Dear colleague,

Any lossless linear transformation of N optical modes can be built from N(N−1)/2 adjustable two-mode cells followed by N phase shifts. In the ten problems below I construct the settings for two layouts, count their layers, and find what a fixed loss per cell does to a model of your thin-film LiNbO₃ mesh.

Take N ≥ 2 parallel guides, numbered 1 to N, each carrying one forward mode of a common frequency and polarization, with no reflections. The output and input annihilation operators are related by bⱼ = Σₖ U(j,k) aₖ, so the row index names the output. The commutators [bⱼ, bₖ†] = δⱼₖ require UU† = 1. In a product the rightmost factor acts on the light first. I write matrices row by row, with semicolons between rows, take phases modulo 2π, and drop the propagation phase, which I take to be the same in all guides. Until Problem 8 there is no loss.

Problem 1. The cell

A balanced coupler has the matrix B = [1, i; i, 1]/√2. Light in two neighbouring guides receives the phases φ − π/2 and π/2, passes a coupler, receives the phases +δ and −δ, and passes a second coupler. Find the matrix of this cell.

Solution. The two couplers and the phases between them give

B diag(exp(iδ), exp(−iδ)) B = i [sin δ, cos δ; cos δ, −sin δ].

Multiply from the right by the input phases diag(−i exp(iφ), i) and put δ = π/2 − θ:

T(θ,φ) = [exp(iφ) cos θ, −sin θ; exp(iφ) sin θ, cos θ].   (1)

This matrix is unitary, and the fraction sin²θ of the power entering one guide leaves in the other. I take 0 ≤ θ ≤ π/2 and −π < φ ≤ π, and call θ = 0 the bar state and θ = π/2 the cross state. The N × N matrix that acts as T on modes m and m+1 and leaves the others alone is Tₘ, and m is the position of the cell.

Problem 2. One zero

Show that one cell can null a chosen element of a matrix M, acting from either side. Which earlier zeros survive?

Solution. A right step replaces M by M Tₘ† and changes columns m and m+1. In each row the pair (x, y) in these columns becomes

(x exp(−iφ) cos θ − y sin θ,  x exp(−iφ) sin θ + y cos θ).

The left member of the pair vanishes in a chosen row if

tan θ = |x|/|y|,   φ = arg x − arg y.   (2)

A left step replaces M by Tₘ M and changes rows m and m+1. In each column the pair (x, y), with x above y, becomes

(x exp(iφ) cos θ − y sin θ,  x exp(iφ) sin θ + y cos θ).

The lower member vanishes in a chosen column if

tan θ = |y|/|x|,   φ = π + arg y − arg x.   (3)

If the element to be nulled is already zero, take θ = 0. If it is non-zero and its partner is zero, take θ = π/2. In both cases put φ = 0.

Both steps keep a unitary matrix unitary, and both turn a pair (0, 0) into (0, 0). An earlier zero therefore survives if it lies outside the two affected lines or if its partner is also zero.

Problem 3. The triangular (Reck) factorization

Reduce an arbitrary unitary U to diagonal form by right steps. How many cells are used, and could fewer suffice?

Solution. Work in sweeps s = 1, …, N−1. Sweep s treats row r = N+1−s and nulls its elements in columns m = 1, 2, …, r−1, in that order, each by rule (2) with a cell at position m.

The step at position m does not touch the zeros already made in row r, which lie to the left of column m. The columns it does touch have numbers no greater than r, and in these columns every lower row holds zeros from earlier sweeps. By Problem 2 all zeros survive. The number of steps is

K = (N−1) + (N−2) + … + 1 = N(N−1)/2,

and the result is unitary and upper triangular.

Such a matrix is diagonal. Its first column has a single non-zero element, which must have modulus 1. The first row has unit norm, so the rest of that row vanishes, and the argument repeats on the remaining block. Call the result D; its diagonal holds N phase factors. With T[k] for the cell of step k, we have U T[1]† T[2]† … T[K]† = D, or

U = D T[K] … T[2] T[1].   (4)

The light meets the cells in the order in which you computed them, and then the N output phases.

The unitary matrices form a manifold of real dimension N², the number of real parameters in a Hermitian generator. A mesh of k cells and N output phases depends smoothly on 2k + N parameters. If 2k + N < N², Sard's theorem says that the matrices it reaches form a set of measure zero. A mesh that reaches every U thus needs k ≥ N(N−1)/2, and (4) attains this bound.

Problem 4. The depth of the triangle

A layer is a set of cells of which no two share a mode. Cells without a common mode commute, while cells with a common mode are to keep their order. The depth Λ is the least number of layers into which the cells can be sorted under this rule, not counting the output phases. Find Λ for the mesh of Problem 3.

Solution. Label a cell (s, m) by its sweep and position, with 1 ≤ m ≤ N−s, and place it in layer

ℓ = m + 2(s−1).   (5)

Within a sweep ℓ rises with m, as the order requires. If a cell (s′, m′) of a later sweep shares a mode with (s, m), then s′ ≥ s+1 and m′ ≥ m−1, so ℓ′ ≥ ℓ+1. The assignment therefore keeps the order. Sweep s ends in layer N+s−2, which is largest for s = N−1, where it equals 2N−3.

No shorter arrangement of these cells exists. In the sequence

(1, 1), (1, 2), …, (1, N−1), (2, N−2), (3, N−3), …, (N−1, 1)

each cell shares a mode with the one before it and must come after it. The sequence has (N−1) + (N−2) members, so

Λ = 2N − 3   (triangle).   (6)

Position m holds N−m cells, which gives the mesh its triangular outline.

Problem 5. The rectangular (Clements) factorization

Null the same K elements by using right and left steps, and bring the result to the form (4).

Solution. Divide the elements below the main diagonal into diagonals d = 1, …, N−1, counted from the bottom left corner. Diagonal d consists of the d elements (r, c) with r = N−d+c and c = 1, …, d. Treat the diagonals in order of rising d.

For odd d, go up the diagonal, c = d, …, 1, and null (r, c) by a right step at position m = c. At that moment the zeros made in column c are those below row r, all from earlier diagonals. The zeros made in column c+1 are also those below row r, the uppermost one coming from the preceding step. They stand in pairs and survive.

For even d, go down the diagonal, c = 1, …, d, and null (r, c) by a left step at position m = r−1. The zeros made in rows r−1 and r are now those to the left of column c. They too stand in pairs and survive.

After K steps the matrix is upper triangular and unitary, hence diagonal. Let R and L be the products of the cells used in right and left steps, each with its earliest cell as the rightmost factor. Then

L U R† = D,   so   U = L† D R.

Here the phases stand in the middle, and L† consists of inverted cells. Both are put right by the identity

T(θ,φ)† diag(exp(iα), exp(iβ)) = diag(exp(iα′), exp(iβ)) T(θ,φ′),
α′ = β − φ + π,   φ′ = α − β + π.   (7)

You can check it by multiplying out, since both sides equal

[exp(i(α−φ)) cos θ, exp(i(β−φ)) sin θ; −exp(iα) sin θ, exp(iβ) cos θ].

Apply (7) to the inverted cell next to D, which belongs to the last left step, and continue outward. Each application moves the diagonal matrix one place to the left and leaves behind an ordinary cell with the same position and the same θ. The outcome is U = D′ L′ R, with K cells of type (1) and N output phases. The light meets the right cells in the order of nulling, then the left cells in the reverse order of nulling, then D′.

Problem 6. The depth of the rectangle

Sort the cells of Problem 5 into layers. Can any mesh of cells between neighbouring guides reach every U with fewer layers?

Solution. Place the right cell of diagonal d at position m in layer ℓ = d+1−m. Place the left cell that nulls column c of diagonal d, whose position is m = N−d+c−1, in layer ℓ = N+1−c. The sum σ = ℓ + m is then constant along each diagonal:

σ = d + 1 for odd d,   σ = 2N − d for even d.

The odd diagonals supply the even values of σ that do not exceed N, and the even diagonals supply the remaining even values up to 2N−2, each once. Diagonal d has d cells, and its line of constant σ has d sites within 1 ≤ ℓ ≤ N and 1 ≤ m ≤ N−1. The cells therefore fill the chequerboard

1 ≤ ℓ ≤ N,   1 ≤ m ≤ N−1,   ℓ + m even.   (8)

Odd layers hold the positions 1, 3, 5, … and even layers the positions 2, 4, 6, ….

By Problem 5 the light meets the cells in order of rising σ, and at fixed σ in order of rising ℓ. If two cells share a mode and σ′ ≥ σ+2, then m′ ≤ m+1 gives ℓ′ ≥ ℓ+1, so the order is kept. For N ≥ 3 mode 2 meets a cell in each of the N layers, and no layer can be saved:

Λ = N   (rectangle, N ≥ 3).   (9)

For N = 2 both meshes are a single cell of depth 1. For N ≥ 3 the rectangle is shallower than the triangle by N−3 layers.

Now take any mesh of cells between neighbours that reaches every U, with N ≥ 3. By Problem 3 it has at least K cells. For odd N a layer holds at most (N−1)/2 cells, so at least N layers are needed. For even N a layer holds at most N/2 cells, so N−1 layers would all have to be full. A full layer has the positions 1, 3, …, N−1, and a stack of such layers cannot carry light from mode 2 to mode 3. The depth N is thus the least possible.

Problem 7. A four-mode example

Find both sets of settings for the Fourier matrix

U = [1, 1, 1, 1; 1, i, −1, −i; 1, −1, 1, −1; 1, −i, −1, i]/2.

Solution. Put ω = exp(iπ/4). For the rectangle, the first step nulls element (4,1). Its pair is (1/2, −i/2), so (2) gives θ = π/4 and φ = π/2. Updating the matrix after each step and reading off the next pair, you obtain this list.

Step 1: element (4,1), right, m = 1, pair (1, ω⁻²)/2, tan²θ = 1, φ = π/2.
Step 2: element (3,1), left, m = 2, pair (√2 ω⁻², ω⁻¹)/2, tan²θ = 1/2, φ = −3π/4.
Step 3: element (4,2), left, m = 3, pair (ω⁻³, √3 ω⁻²)/√6, tan²θ = 3, φ = −3π/4.
Step 4: element (4,3), right, m = 3, pair (ω⁵, ω)/√2, tan²θ = 1, φ = π.
Step 5: element (3,2), right, m = 2, pair (√2 ω², ω³)/√3, tan²θ = 2, φ = −π/4.
Step 6: element (2,1), right, m = 1, pair (√3 ω³, ω²)/2, tan²θ = 3, φ = π/4.

The remaining matrix D has the phases (π, π/2, 3π/4, π/4). Identity (7), applied to step 3, gives φ′ = −π/2 and changes the third phase to 0. Applied next to step 2, it gives φ′ = −π/2 and changes the second phase to −π/4. The output phases are (π, −π/4, 0, π/4). Layer 1 holds steps 1 and 4, layer 2 holds step 5, layer 3 holds steps 6 and 3, and layer 4 holds step 2.

For the triangle, rule (2) gives the following values of (m, tan²θ, φ).

Sweep 1: (1, 1, π/2), (2, 2, π/2), (3, 3, π/2).
Sweep 2: (1, 3/5, π − arctan(1/2)), (2, 2, π − arctan(1/3)).
Sweep 3: (1, 1, −3π/4).

The output phases are (π, −π/2, 0, π/2). By (5) these six cells lie in layers 1, 2, 3, 3, 4 and 5.

Problem 8. A fixed loss per cell

From here on let N ≥ 3. Each cell transmits the power fraction η, with 0 < η < 1, in both of its modes and at every setting. Bare guides and output phase shifters are lossless. Keep the settings computed for U, replace the block T of each cell by √η T, and call the resulting matrix A. Bound the power transmission t = |Av|²/|v|² for all targets U and all input amplitude vectors v.

Solution. A lossy layer has the matrix QW = WQ. Here W is the lossless layer, and Q is diagonal, with √η for modes that meet a cell and 1 for idle modes. Each layer passes at least the fraction η of the power, so t ≥ η^Λ.

In the triangle every mode meets at least one cell. The factor √η that a mode receives at its first cell can be moved to the input, because nothing earlier acts on that mode. These factors together multiply the power by η, and the remaining ones cannot increase it. Hence t ≤ η.

In the rectangle, (8) shows that modes 2 to N−1 are never idle, while modes 1 and N are idle in alternate layers. Write two successive layers as W′Q′QW. No mode is idle in both, so no element of Q′Q exceeds √η, and the pair of layers passes at most the fraction η. There are ⌊N/2⌋ such pairs, where ⌊ ⌋ rounds down and ⌈ ⌉ rounds up. Altogether,

η^(2N−3) ≤ t ≤ η   (triangle),
η^N ≤ t ≤ η^⌊N/2⌋   (rectangle).   (10)

The target U = 1 attains all four bounds. For it every step gives θ = 0, so A is diagonal with elements η^(n(j)/2), where n(j) counts the cells on guide j. The triangle has N−m cells at position m, and the rectangle has those of (8), so

triangle: n(1) = N−1, and n(j) = 2(N−j) + 1 for j ≥ 2;
rectangle: n(1) = ⌈N/2⌉, n(N) = ⌊N/2⌋, and n(j) = N otherwise.   (11)

In both meshes guide 2 realizes the lower bound and guide N the upper one.

Problem 9. Entangled light in the lossy mesh

Treat the loss as coupling to unobserved modes that start in the vacuum. (a) One photon enters in the state Σₖ |k⟩|k⟩/√N, where the first label is its guide and the second belongs to a reference system outside the mesh. Find the fidelity F, the squared overlap with the ideal output, given that the photon survives. (b) Make F = 1 for every U by adding loss, and find the probability that all photons of a p-photon state then survive.

Solution. (a) The surviving part of the state is Σₖ (A|k⟩)|k⟩/√N. Its squared norm is tr(A†A)/N, and its overlap with the ideal output is tr(U†A)/N. After normalization,

F = |tr(U†A)|² / [N tr(A†A)].   (12)

By the Cauchy–Schwarz inequality F ≤ 1, with equality when A is proportional to U and in no other case. For U = 1 the counts (11) give

F = [Σⱼ η^(n(j)/2)]² / [N Σⱼ η^n(j)],   (13)

which is below 1 because the counts differ.

The fidelity depends on the target, as you can see from the reversal that sends guide j to guide N+1−j. Its matrix has one non-zero element in each row and column. By Problem 2 each step then gives a bar or a cross cell, which preserves this form. All K pairs of beams must exchange their order, and a cross cell exchanges one pair. So all K cells are crossed, and each beam meets each of the other N−1 beams once. In both meshes A = η^((N−1)/2) U and F = 1.

(b) Pad the mesh: wherever a mode is idle in a layer, insert an attenuator with power transmission η and no phase shift. Every Q becomes √η times the unit matrix, so for every target

A = η^(Λ/2) U.   (14)

Of the NΛ places that modes occupy in layers, the cells fill two each, or N(N−1) in all. You need NΛ − N(N−1) attenuators, which is N(N−2) for the triangle and N for the rectangle.

A p-photon state is a homogeneous polynomial of degree p in the aₖ†, acting on the vacuum. The mesh replaces each aₖ† by Σⱼ A(j,k) bⱼ† plus creation operators of the unobserved modes. The part in which no photon is lost contains none of the latter, and by (14) it is η^(pΛ/2) times the ideal output. All p photons therefore survive with probability

P = η^(pΛ),   (15)

and when they do, their state is the ideal one, with all its entanglement.

Problem 10. The electro-optic mesh

Model your thin-film LiNbO₃ mesh as follows. An electrode at voltage V shifts the phase of one guide by πV/Vπ, where Vπ is a voltage–length product divided by the electrode length. In each cell one electrode sets φ, and a second drives the two inner arms with opposite signs to give ±δ. The fixed phases ∓π/2 of Problem 1 are built into the path lengths.

I assume a voltage–length product of 4 V cm for a single guide, an electrode length of 2.5 mm, a length of 6 mm per layer, and a loss of κ = 0.3 dB per cell, so that η = 10^(−κ/10). These are assumed parameters, and the results belong to the model, not to the material.

For N = 12, find the size, the drive voltages and the effect of loss in both layouts. Then suppose you need all p = 4 photons of a state to survive the padded mesh with probability at least P₀ = 0.01. Which layout meets this requirement?

Solution. Both layouts have 66 cells and 12 output phases, which makes 144 adjustable phases. By (6) the triangle has 21 layers and is 126 mm long. By (9) the rectangle has 12 layers and is 72 mm long. Neither length includes the output phase shifters.

The electrode length gives Vπ = 16 V. Since δ = π/2 − θ, the two voltages of a cell are

V(θ) = Vπ (1/2 − θ/π),   V(φ) = Vπ φ/π.

The first runs from zero in the cross state to 8 V in the bar state, and the second stays within ±16 V. For example, the cell of step 6 in Problem 7, with θ = π/3 and φ = π/4, needs 2.67 V and 4 V.

Each cell transmits η = 0.933. Without padding, (10) puts the loss of the triangle between 0.3 and 6.3 dB, and that of the rectangle between 1.8 and 3.6 dB. The widths of these ranges are 2(N−2)κ = 6.0 dB and ⌈N/2⌉κ = 1.8 dB, and you meet both in full when you program U = 1. For that target (13) gives F = 0.958 in the triangle and F = 0.993 in the rectangle.

For a four-mode mesh of the same cells, set to the Fourier matrix of Problem 7, multiply out the six lossy cells and use (12). This gives 1 − F = 8.3 × 10⁻⁴ in the triangle and 3.0 × 10⁻⁴ in the rectangle. The rectangle has the higher fidelity for both of these targets.

Return to N = 12 and pad the meshes, with 120 attenuators in the triangle and 12 in the rectangle. Now F = 1 for every target. By (14) a single photon passes with probability 0.234 and 0.437 respectively. By (15) all 4 photons survive with probability 0.00302 in the triangle and 0.0363 in the rectangle. The rectangle gains the factor η^(−p(N−3)) = 12.0.

Taking the logarithm of (15) turns the requirement P ≥ P₀ into

pΛκ ≤ −10 log₁₀ P₀.

At the assumed loss this allows at most 16 layers. The largest admissible rectangle has 16 modes, and the largest admissible triangle, from 2N−3 ≤ 16, has 9. At N = 12 the same inequality allows up to 0.417 dB per cell in the rectangle and up to 0.238 dB in the triangle. With the model's 0.3 dB per cell, the rectangle meets your requirement and the triangle does not.

The probability P that all 4 photons survive the padded mesh is plotted from (15) against N, at κ = 0.3 dB per cell and with lines drawn through the whole values of N. The two layouts agree at N = 3, and on the logarithmic scale the triangle then falls twice as steeply as the rectangle, because each further mode costs it two layers instead of one. The vertical lines mark the last sizes that stay above P₀ = 0.01, which are N = 9 for the triangle and N = 16 for the rectangle.

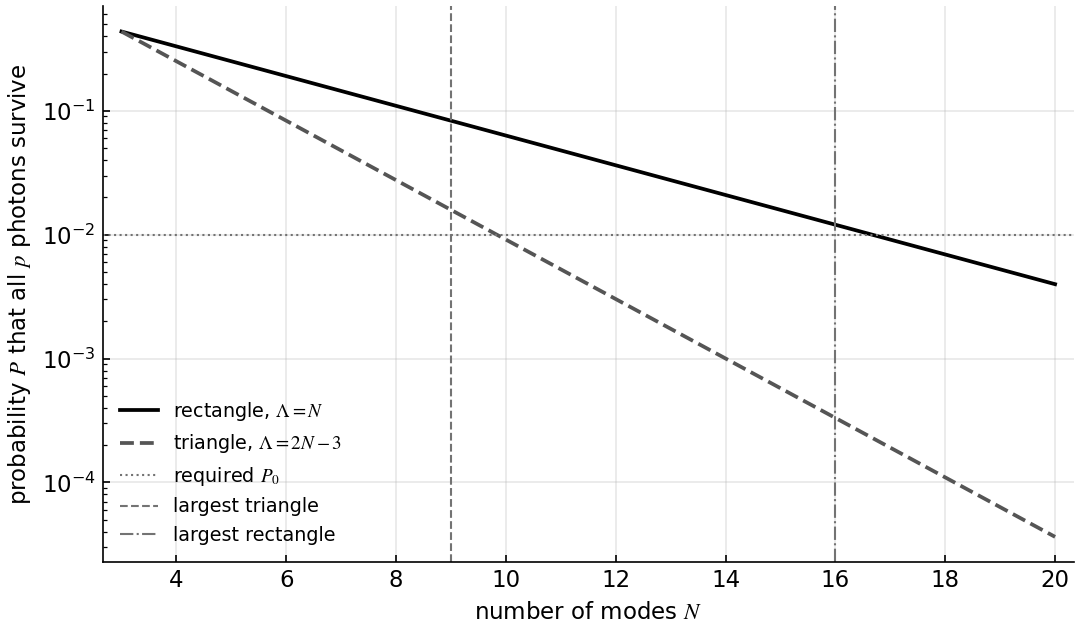

